# Spatial encoding in single-scan 2D NMR: margin comments

**On the premises.** A uniform sample fills $-L/2\le z\le L/2$ in a coil of uniform response. Gradients are linear in $z$ and switch instantly. Relaxation, diffusion, flow and homonuclear couplings are left out. In the heteronuclear single-quantum correlation (HSQC) experiment, a nucleus of gyromagnetic ratio $\gamma_1>0$ (carbon-13) is encoded and a nucleus of ratio $\gamma>0$ (the proton) is detected. Their mutual coupling acts during the transfer steps and is taken to be averaged to zero during encoding and reading.

A site has offsets $\Omega_1=2\pi\nu_1$ and $\Omega_2=2\pi\nu_2$ from the two carriers. The $\Omega$ are angular frequencies; the $\nu$ and the spectral widths $SW_1$, $SW_2$ are in hertz. Transverse magnetisation is written $m=M_x-iM_y$, so that the Bloch equation $\dot{\mathbf M}=\gamma\,\mathbf M\times\mathbf B$ makes its phase increase at the rate $\Omega_2+\gamma Gz$ under a gradient $G$. Carbon and pulse phases are counted in the same sense.

**On "$t_1=Cz$": how a position becomes a time.** Apply to the carbon a swept $\pi$ pulse of duration $T_e$, with frequency offset $R(t-T_e/2)$, sweep rate $R>0$, and hence phase $\psi(t)=R(t-T_e/2)^2/2$. The pulse is modelled as an instantaneous rotation at the moment when its frequency passes that of the spin. A spin of offset $\omega$ is then turned at

$$t_*=\frac{T_e}{2}+\frac{\omega}{R},\qquad \psi(t_*)=\frac{\omega^2}{2R}.$$

A $\pi$ rotation about a transverse axis of phase $\psi$ reflects a phase $\phi$ into $2\psi-\phi$. Free precession, reflection and further precession give

$$\phi_{\rm out}=2\psi(t_*)-(\phi_{\rm in}+\omega t_*)+\omega(T_e-t_*)=-\phi_{\rm in}-\frac{\omega^2}{R}.$$

Apply this pulse twice, first under a gradient $+G_e$ and then under $-G_e$. The two offsets are $\omega_\pm=\Omega_1\pm\gamma_1G_ez$. Starting from zero phase, the terms in $z^2$ and in $\Omega_1^2$ cancel:

$$\phi=\frac{\omega_+^2-\omega_-^2}{R}=C\,\Omega_1z,\qquad C=\frac{4\gamma_1G_e}{R}. \tag{1}$$

This is the phase that free evolution would produce in a time $t_1=Cz$. The sample holds a range of such times of length $t_1^{\max}=CL$, so that

$$C=\frac{t_1^{\max}}{L}.$$

**On the negative values of $t_1$.** The two reflections reverse the phase gathered between them and leave the signs of the earlier and later parts unchanged. If the turning times within the two pulses are $t_+$ and $t_-$, the signed sum of the three intervals is

$$t_+-(T_e-t_++t_-)+(T_e-t_-)=2(t_+-t_-)=Cz.$$

Thus $t_1$ is a difference of durations and runs from $-t_1^{\max}/2$ to $+t_1^{\max}/2$. Equation (1) requires that every spin be reached by both sweeps, which for $|\nu_1|\le SW_1/2$ means

$$RT_e\ \ge\ \gamma_1G_eL+2\pi\,SW_1. \tag{2}$$

**On carrying the winding to the proton.** The transfer is taken to be independent of $z$ and to pass on one Cartesian component of the carbon coherence, proportional to $\cos\phi=(e^{i\phi}+e^{-i\phi})/2$. Let a gradient pulse add $qz$ to $\phi$ before the transfer, and let another multiply the proton magnetisation by $e^{-iqz}$ after it. The two terms become $e^{i\phi}$ and $e^{-i\phi-2iqz}$. We take $q$ so large that the second stays wound throughout the reading, and drop it. With all constant factors collected in an amplitude $a$, the proton magnetisation of the site is $a\,e^{iC\Omega_1z}$. From here on the carbon ratio $\gamma_1$ enters through $C$, and the read gradient acts through the proton ratio $\gamma$.

**On the echo at $k=-C\Omega_1$.** Count $t$ from the start of the reading and define

$$k(t)=k_0+\gamma\int_0^tG(t')\,dt',$$

where $k_0$ is set by a preparatory gradient pulse. The magnetisation is then $m=a\,e^{i(C\Omega_1+k)z}e^{i\Omega_2t}$. The coil records its average over the sample:

$$S=\frac1L\int_{-L/2}^{L/2}m\,dz=a\,e^{i\Omega_2t}\,\operatorname{sinc}\frac{(k+C\Omega_1)L}{2}, \tag{3}$$

with $\operatorname{sinc}x=(\sin x)/x$. The modulus is greatest when the read gradient has undone the winding, at

$$k=-C\,\Omega_1. \tag{4}$$

The signals of different sites add, and each site echoes at its own $k$.

**On the missing Fourier transform in $t_1$.** Label the $k$ axis by the frequency $f_1=-k/(2\pi C)$ and substitute $t_1=Cz$ in the integral. The factor that multiplies $a\,e^{i\Omega_2t}$ becomes

$$\frac{1}{t_1^{\max}}\int_{-t_1^{\max}/2}^{t_1^{\max}/2}e^{2\pi i(\nu_1-f_1)t_1}\,dt_1=\operatorname{sinc}\!\left[\pi t_1^{\max}(\nu_1-f_1)\right].$$

The sum over the sample is therefore itself the Fourier transform in $t_1$. The line has its first zeros at a distance

$$\delta\nu_1=1/t_1^{\max}$$

from its centre, which we take as the definition of the resolution. Solving $\operatorname{sinc}x=1/2$ gives a full width at half height of 1.207 times $\delta\nu_1$.

**On $SW_1$: a window in $k$.** Let the read gradient alternate between $+G_a$ and $-G_a$, starting with $+G_a$, in lobes of duration $T_a$. Each lobe traverses an interval $K=\gamma G_aT_a$, which the choice $k_0=-K/2$ centres on zero. Since $|df_1/dk|=1/(2\pi C)$, the frequency range covered is

$$SW_1=\frac{\gamma G_aT_a}{2\pi C}. \tag{5}$$

At a time $\tau$ into a positive lobe, $k=-K/2+\gamma G_a\tau$. By (4) and (5) the echo comes at

$$\tau_e=T_a\left(\frac12-\frac{\nu_1}{SW_1}\right). \tag{6}$$

Positive offsets thus echo first. For $|\nu_1|>SW_1/2$ the time $\tau_e$ lies outside the lobe. Provided both sweeps are wide enough to reach all its spins, such a line still obeys (1) and (3). It then does not fold back, because $t_1$ is a continuous variable in the integral; the window contains the tail of its sinc function without the maximum.

**On the factor 2 in $SW_2$.** A given $k$ is visited in the positive lobes at $t=2nT_a+\tau$, and in the negative lobes at $t=2(n+1)T_a-\tau$, with $n=0,1,2,\dots$ Treat each polarity as a separate series. At fixed $k$ the sinc factor in (3) is constant, and successive samples differ by the factor $e^{2\pi i\nu_2\cdot2T_a}$. A discrete Fourier transform over $n$ then locates $\nu_2$. The factor is unchanged when $\nu_2$ increases by $1/(2T_a)$, so

$$SW_2=\frac{1}{2T_a}. \tag{7}$$

The remaining factor, $e^{i\Omega_2\tau}$ for the positive lobes, is a phase and leaves the modulus of the spectrum unchanged.

To see what merging the two series would give, take two lines with the same $\nu_1$, at $\nu_2$ and $\nu_2+SW_2$, with amplitudes $b$ and $b'$ at the chosen $k$. After division by $e^{2\pi i\nu_2t}$, the two series supply the combinations $b+b'e^{i\pi\tau/T_a}$ and $b+b'e^{-i\pi\tau/T_a}$. The determinant of this pair of equations is $-2i\sin(\pi\tau/T_a)$. Its modulus is 2 at the centre of the $SW_1$ window, where the visits are evenly spaced, and zero at the edges, where they coincide in pairs. Merging therefore separates the two lines inside the window, with equations that become singular at its edges.

**On the product rule.** Multiply (5) by (7). The lobe duration cancels, leaving $SW_1SW_2=\gamma G_a/(4\pi C)$. Inserting $C=t_1^{\max}/L$ gives

$$\boxed{\frac{\gamma G_aL}{2\pi}=2\,SW_1\,SW_2\,t_1^{\max}} \tag{8}$$

Call the left side $W$. It is the spread of proton frequencies, in hertz, that the read gradient produces across the sample. The number of resolution elements in the indirect dimension is

$$N_1=\frac{SW_1}{\delta\nu_1}=SW_1t_1^{\max}=WT_a,$$

so (8) also reads $W=2N_1SW_2$. At fixed $G_a$ and $L$, doubling either spectral width at a fixed value of the other halves $t_1^{\max}$ and doubles the indirect linewidth.

**On the noise.** During a lobe the spins of one site precess at frequencies between $\nu_2-W/2$ and $\nu_2+W/2$. For all sites with $|\nu_2|\le SW_2/2$, these frequencies fill a band of width $W+SW_2$. Take the receiver noise $\xi$ to be complex and white, $\langle\xi(t)\xi^*(t')\rangle=P_0\,\delta(t-t')$. A rectangular filter spanning that band passes noise of root-mean-square amplitude

$$\sigma=\sqrt{P_0(W+SW_2)}=\sqrt{P_0W\left(1+\frac{1}{2N_1}\right)}.$$

The echo height in (3) is $|a|$, whatever the gradient. The noise that accompanies it grows as $\sqrt W$, apart from the last factor under the root.

**On whether processing recovers the loss.** Weight the unfiltered record, of duration $T$, with any function $w(t)$. The signal is $\int w^*S\,dt$ and the noise variance is $P_0\int|w|^2dt$. By the Cauchy–Schwarz inequality the signal-to-noise ratio is greatest for $w\propto S$, where its square is

$$\rho^2=\frac1{P_0}\int_0^T|S|^2\,dt.$$

In a positive lobe the argument of the sinc function in (3) is $x=\pi W(\tau-\tau_e)$, and a negative lobe retraces the same values. Each lobe therefore contributes $|a|^2\eta/W$ to the integral, where

$$\eta=\frac1\pi\int_{x_-}^{x_+}\operatorname{sinc}^2x\,dx=\frac1\pi\left[\operatorname{Si}(2x)-\frac{\sin^2x}{x}\right]_{x_-}^{x_+},\qquad x_\pm=\pi N_1\left(\frac{\nu_1}{SW_1}\pm\frac12\right).$$

Here $\operatorname{Si}$ is the sine integral. The integral of $\operatorname{sinc}^2x$ over the whole axis is $\pi$, so $\eta<1$ is the fraction of the echo energy that falls within the lobe.

A record of whole gradient periods has $T/T_a$ lobes, giving $\rho^2=|a|^2T\eta/(P_0N_1)$. An unwound magnetisation of the same amplitude, recorded for the same time without a gradient, has $\rho_0^2=|a|^2T/P_0$. Hence

$$\frac{\rho}{\rho_0}=\sqrt{\frac{\eta}{N_1}}=\sqrt{\frac{2\eta\,SW_2}{W}}. \tag{9}$$

A single polarity carries half the energy and gives a ratio smaller by $\sqrt2$. At fixed $SW_2$ and $T$, the factor $W^{-1/2}$ thus survives the best linear weighting.

**On the numbers: an HSQC of neat isopropanol.** The read gradient is limited to 50 G/cm, or 0.5 T/m, and the chosen windows are $SW_1$ = 8 kHz and $SW_2$ = 2 kHz. The liquid is represented by a two-site model with the following assumed parameters, and the results are those of the model:

- The CH site has $\nu_1$ = +2.5 kHz and $\nu_2$ = +0.7 kHz. The CH₃ site has the opposite offsets, so both lie inside the windows.
- The gyromagnetic ratios are $\gamma/2\pi$ = 42.6 MHz/T and $\gamma_1/2\pi$ = 10.7 MHz/T.
- The length is $L$ = 1.5 cm and the encoding gradient is $G_e$ = 10 G/cm.

With the read gradient at its limit, the relations give:

| Quantity | Obtained from | Value |
|---|---|---|
| Bandwidth $W$ | $\gamma G_aL/2\pi$ | 319.5 kHz |
| Lobe duration $T_a$ | (7) | 0.250 ms |
| Range $t_1^{\max}$ | (8) | 9.98 ms |
| Encoding constant $C$ | $t_1^{\max}/L$ | 6.66 ms/cm |
| Resolution elements $N_1$ | $SW_1t_1^{\max}$ | 79.9 |
| Sweep width $RT_e/2\pi$ | (2) as an equality | 24.05 kHz |
| Duration $T_e$ of each sweep | (1) and (2) | 3.74 ms |
| CH echo position $k$ | (4) | −105 rad/cm |
| CH₃ echo position $k$ | (4) | 105 rad/cm |
| CH echo time $\tau_e$ | (6) | 0.0469 ms |
| CH₃ echo time $\tau_e$ | (6) | 0.203 ms |

For both sites $\eta$ = 0.996, and (9) gives $\rho/\rho_0$ = 0.112 with both polarities, or 0.0790 with one. With the two polarities treated as separate series, (8) makes $t_1^{\max}$ proportional to $G_a$ at fixed windows and length, so the finest carbon resolution that the gradient limit allows in this scheme is $\delta\nu_1$ = 100 Hz, with a full width at half height of 121 Hz.

The frequency $f_1$ runs across the CH line in the figure, which shows the factor $\operatorname{sinc}[\pi t_1^{\max}(\nu_1-f_1)]$ for three proton windows at fixed $G_a$ = 0.5 T/m, $L$ = 1.5 cm and $SW_1$ = 8 kHz. For the chosen $SW_2$ = 2 kHz the first zeros lie 100 Hz on either side of $\nu_1$ = 2.5 kHz. As (8) requires, doubling the proton window doubles the width of the carbon line, and halving the window halves it.

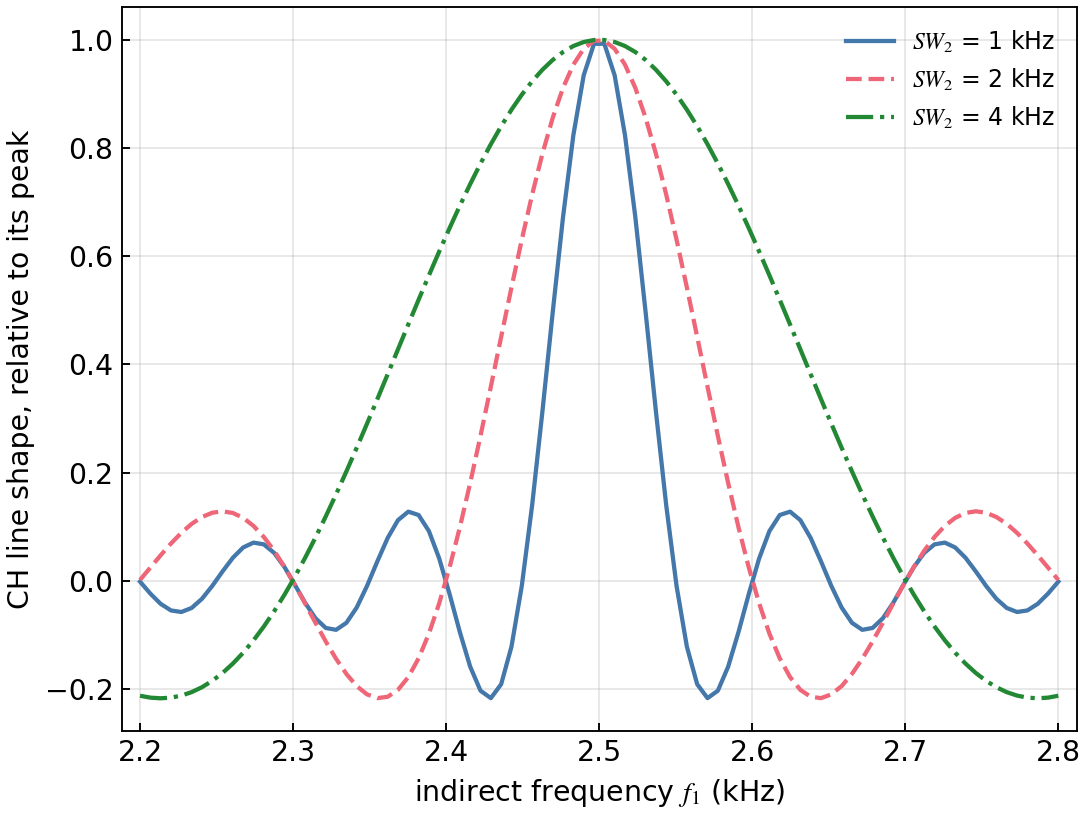

